\section*{The question}

A metal-insulator-semiconductor capacitor with a 1.2~nm SiON dielectric is measured at $f_1=$ 1~MHz and $f_2=$ 5~MHz. The dielectric leaks, and the contacts add series resistance. One condition is now changed at a time:

\begin{enumerate}
\item the series resistance doubles;
\item the leakage resistance halves;
\item the dielectric grows to 1.3~nm;
\item the upper frequency moves to 2~MHz, while the capacitance reading at the upper frequency is slightly too high;
\item a series inductance enters the circuit.
\end{enumerate}

For each change, what happens to the capacitance extracted from the two readings: which sign, and which size? Cover the text below each prompt and write down a sign before you continue.

\section*{The model and its readings}

The dielectric is a capacitance $C$ in parallel with a leakage resistance $R_p$. This pair is in series with $R_s$. All three are small-signal quantities at one fixed bias and have the same values at both frequencies. Both electrodes are treated as ideal conductors, so $C=\varepsilon_0\varepsilon_r A/t$ for area $A$ and thickness $t$.

The time factor is $e^{+j\omega t'}$, with $t'$ the time and $\omega=2\pi f$. The impedance is
\begin{equation}
Z=R_s+\frac{R_p}{1+j\omega CR_p}.
\label{eq:z}
\end{equation}
A meter in parallel mode writes the admittance as $1/Z=G_m+j\omega C_m$ and reports $C_m$ and $D=G_m/(\omega C_m)$. At $f_1$ and $f_2$ these readings are called $C_1,D_1$ and $C_2,D_2$.

\textbf{Predict.} Which part of $Z$, real or imaginary, is free of $R_s$?

The imaginary part is, because $R_s$ is real and is added to the rest. Expressed in the readings, the impedance is
\begin{equation}
Z=\frac{1}{\omega C_m(D+j)}=\frac{D-j}{\omega C_m(1+D^2)} .
\end{equation}
Its imaginary part must equal that of \eqref{eq:z}:
\begin{equation}
\frac{1}{\omega C_m(1+D^2)}=\frac{\omega CR_p^2}{1+\omega^2C^2R_p^2}.
\end{equation}
Inverting both sides and dividing by $\omega$ gives
\begin{equation}
C_m(1+D^2)=C+\frac{1}{\omega^2CR_p^2}.
\label{eq:s}
\end{equation}

\textbf{Predict.} By what should \eqref{eq:s} be multiplied so that the leakage term becomes the same at both frequencies?

By $f^2$. The leakage term is then $1/(4\pi^2CR_p^2)$ at either frequency, and it cancels in a difference. For $f_1\ne f_2$,
\begin{equation}
C=\frac{f_1^2C_1(1+D_1^2)-f_2^2C_2(1+D_2^2)}{f_1^2-f_2^2}.
\label{eq:c}
\end{equation}
Neither resistance appears in \eqref{eq:c}. The individual readings do depend on them. Taking the real and imaginary parts of $1/Z$ gives
\begin{equation}
C_m=\frac{C}{(1+R_s/R_p)^2+(\omega CR_s)^2},
\label{eq:cm}
\end{equation}
\begin{equation}
D=\frac{1+R_s/R_p}{\omega CR_p}+\omega CR_s .
\label{eq:d}
\end{equation}

The numbers below belong to a model capacitor with assumed values: $\varepsilon_r=$ 5, $A=$ 0.001~mm$^2$, $R_s=$ 200~$\Omega$ and $R_p=$ 2000~$\Omega$. Its capacitance is $C=$ 36.9~pF.

\section*{Change 1: the series resistance doubles}

\textbf{Predict.} What are the signs of the changes in $C_1$, $C_2$, $D_1$, $D_2$ and the extracted $C$?

\emph{Reasoning.} Both terms in the denominator of \eqref{eq:cm} grow with $R_s$, so both capacitance readings fall. Both terms of \eqref{eq:d} grow, so both $D$ readings rise. By \eqref{eq:s}, the product $C_m(1+D^2)$ does not move at either frequency. The extracted $C$ therefore changes by zero.

\emph{Calculation.} $C_1$ changes by −16.3\% and $C_2$ by −23.6\%. The reading at the upper frequency loses the larger fraction. Equation \eqref{eq:c} returns 36.9~pF, the same value as before.

\section*{Change 2: the leakage resistance halves}

Restore $R_s$ to its first value and halve $R_p$.

\textbf{Predict.} The leakage path lies in parallel with $C$, and the meter is in parallel mode. Does $C_1$ stay put?

\emph{Reasoning.} It would if $R_s$ were zero, since \eqref{eq:cm} then reads $C_m=C$. With $R_s$ present, the ratio $R_s/R_p$ doubles and both capacitance readings fall. The product in \eqref{eq:s} moves the other way: its excess over $C$ varies as $1/R_p^2$ and becomes four times as large. This happens at both frequencies, and after multiplication by $f^2$ the two excesses are still equal. The extracted $C$ again changes by zero.

\emph{Calculation.} $C_1$ changes by −15.9\% and $C_2$ by −15.4\%. At $f_1$ the excess $C_1(1+D_1^2)-C$ rises from 172~pF to 687~pF. Equation \eqref{eq:c} returns 36.9~pF.

\section*{Change 3: a thicker dielectric}

Restore $R_p$, then let the thickness grow from 1.2~nm to 1.3~nm at fixed $\varepsilon_r$, $A$ and $R_s$. The leakage resistance of the model grows with it, by an assumed factor of 3.

\textbf{Predict.} Must you know this factor to find the change in the extracted $C$? Must you know it to find the change in $C_1$?

\emph{Reasoning.} For the extracted value the factor is not needed. Equation \eqref{eq:c} returns $C$ whatever $R_p$ has become, and $C$ varies as $1/t$. The extracted value must fall in the ratio of the old thickness to the new one.

For $C_1$ the factor is needed. In \eqref{eq:cm} the numerator falls, which lowers the reading. The denominator falls too, because both $R_s/R_p$ and $\omega CR_s$ become smaller, and this raises the reading. The sign depends on which fall is the larger in proportion.

\emph{Calculation.} The extracted value changes by −7.69\%, to 34.1~pF. The readings $C_1$ and $C_2$ change by 4.61\% and 4.76\%. They rise while the capacitance falls. In this model, a thickness trend read directly from $C_1$ would have the wrong sign.

The first three changes and the starting point are collected here. Capacitances are in pF.

\begin{center}
\begin{tabular}{lrrrrr}
\hline
Case & $C_1$ & $D_1$ & $C_2$ & $D_2$ & $C$ from \eqref{eq:c}\\
\hline
Start & 30.4 & 2.42 & 29.2 & 0.706 & 36.9\\
$R_s$ doubled & 25.5 & 2.68 & 22.3 & 0.981 & 36.9\\
$R_p$ halved & 25.6 & 5.22 & 24.7 & 1.27 & 36.9\\
Thicker film & 31.8 & 0.848 & 30.6 & 0.375 & 34.1\\
\hline
\end{tabular}
\end{center}

\section*{Change 4: a lower upper frequency}

Return to the starting values and move $f_2$ from 5~MHz to 2~MHz. With correct readings, \eqref{eq:c} gives the same $C$ for any two different frequencies. Now let $C_2$ be too high by an assumed relative error $\epsilon=$ 1\%, with the other three readings correct.

\textbf{Predict.} Does the error in the extracted $C$ grow or shrink when $f_2$ comes closer to $f_1$?

\emph{Reasoning.} Define
\begin{equation}
f_p=\frac{1}{2\pi CR_p},
\end{equation}
the frequency at which the conduction and displacement currents in the dielectric have equal amplitudes. Equation \eqref{eq:s} becomes
\begin{equation}
f^2C_m(1+D^2)=C(f^2+f_p^2).
\label{eq:fp}
\end{equation}
The error adds $\epsilon C(f_2^2+f_p^2)$ to the second product in \eqref{eq:c}. The extracted value shifts by $\Delta C$, with
\begin{equation}
\frac{\Delta C}{C}=\epsilon\,\frac{f_2^2+f_p^2}{f_2^2-f_1^2}
=\epsilon\left(1+\frac{f_1^2+f_p^2}{f_2^2-f_1^2}\right).
\label{eq:err}
\end{equation}
For $f_2>f_1$ the shift is positive and larger than $\epsilon$. It grows as $f_2$ approaches $f_1$.

\emph{Calculation.} Here $f_p=$ 2.16~MHz. With $f_2=$ 5~MHz the extracted value is too high by 1.24\%. With $f_2=$ 2~MHz it is too high by 2.88\%. The move multiplies the error by 2.33.

How does the error in the extracted $C$ depend on the choice of $f_2$? The plot shows $\Delta C/C$ for $f_1=$ 1~MHz and $\epsilon=$ 1\%, with $C$ and $R_s$ at their starting values and $R_p$ either at its starting value or halved. Both curves rise steeply as $f_2$ comes down towards $f_1$ and fall towards $\epsilon$ at high $f_2$, and the leakier dielectric has the larger error throughout.

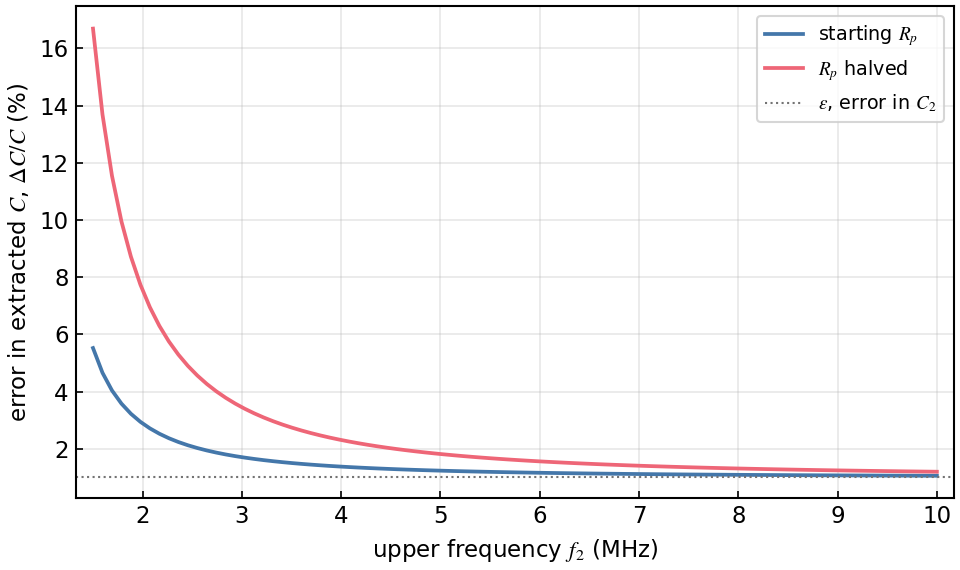

\textbf{Predict.} What if $C_1$ and $C_2$ are both too high by the same fraction $\epsilon$?

Then the whole numerator of \eqref{eq:c} is multiplied by $1+\epsilon$. The extracted $C$ is too high by $\epsilon$ for either choice of $f_2$.

\section*{Change 5: a series inductance}

Return to $f_2=$ 5~MHz and correct readings. Add an assumed inductance $L=$ 500~nH in series with $R_s$, but keep using \eqref{eq:c}.

\textbf{Predict.} Is the extracted value too high or too low? Does it still ignore $R_s$ and $R_p$?

\emph{Reasoning.} The inductance adds $+j\omega L$ to $Z$ and cancels part of the negative reactance. The reactance is $-1/[\omega C_m(1+D^2)]$, so a smaller negative reactance means a larger product $C_m(1+D^2)$. Write $S=C+1/(\omega^2CR_p^2)$ for the product in \eqref{eq:s} without inductance. With inductance the product is
\begin{equation}
C_m(1+D^2)=\frac{S}{1-\omega^2LS},\qquad \omega^2LS<1.
\label{eq:l}
\end{equation}
The resistance $R_s$ is still absent, since it does not enter the imaginary part of $Z$. To first order in $L$, the right side is $S+\omega^2LS^2$. Inserting this into \eqref{eq:c} and using $f^2S=C(f^2+f_p^2)$ gives
\begin{equation}
\Delta C=4\pi^2LC^2\,\frac{(f_2^2+f_p^2)^2-(f_1^2+f_p^2)^2}{f_2^2-f_1^2}.
\end{equation}
The numerator is a difference of squares and contains the factor $f_2^2-f_1^2$. Hence
\begin{equation}
\frac{\Delta C}{C}=4\pi^2LC\left(f_1^2+f_2^2+2f_p^2\right).
\label{eq:dl}
\end{equation}
The shift is positive. It contains $f_p$, so the extracted value now depends on the leakage.

\emph{Calculation.} Equation \eqref{eq:dl} predicts a shift of 2.57\%. Putting the full expression \eqref{eq:l} into \eqref{eq:c} gives 2.63\%.

\textbf{Predict.} With the inductance in place, halve $R_p$ as in change 2. Is the response still zero?

No. Halving $R_p$ doubles $f_p$ and makes $f_p^2$ four times as large, so the shift grows. The first-order result is 4.60\%, and the full expression gives 4.78\%.

\section*{Answers in one view}

Doubling $R_s$ or halving $R_p$ changes the readings but leaves the extracted $C$ where it was. The thicker film lowers it by the thickness ratio. The lower $f_2$ leaves it unchanged for correct readings, but enlarges the effect of an error in $C_2$ alone. The series inductance raises it and makes it depend on $R_p$. The first three answers rest on the three-element circuit with frequency-independent elements. The fourth adds a reading error to that circuit, and the fifth adds an element to it.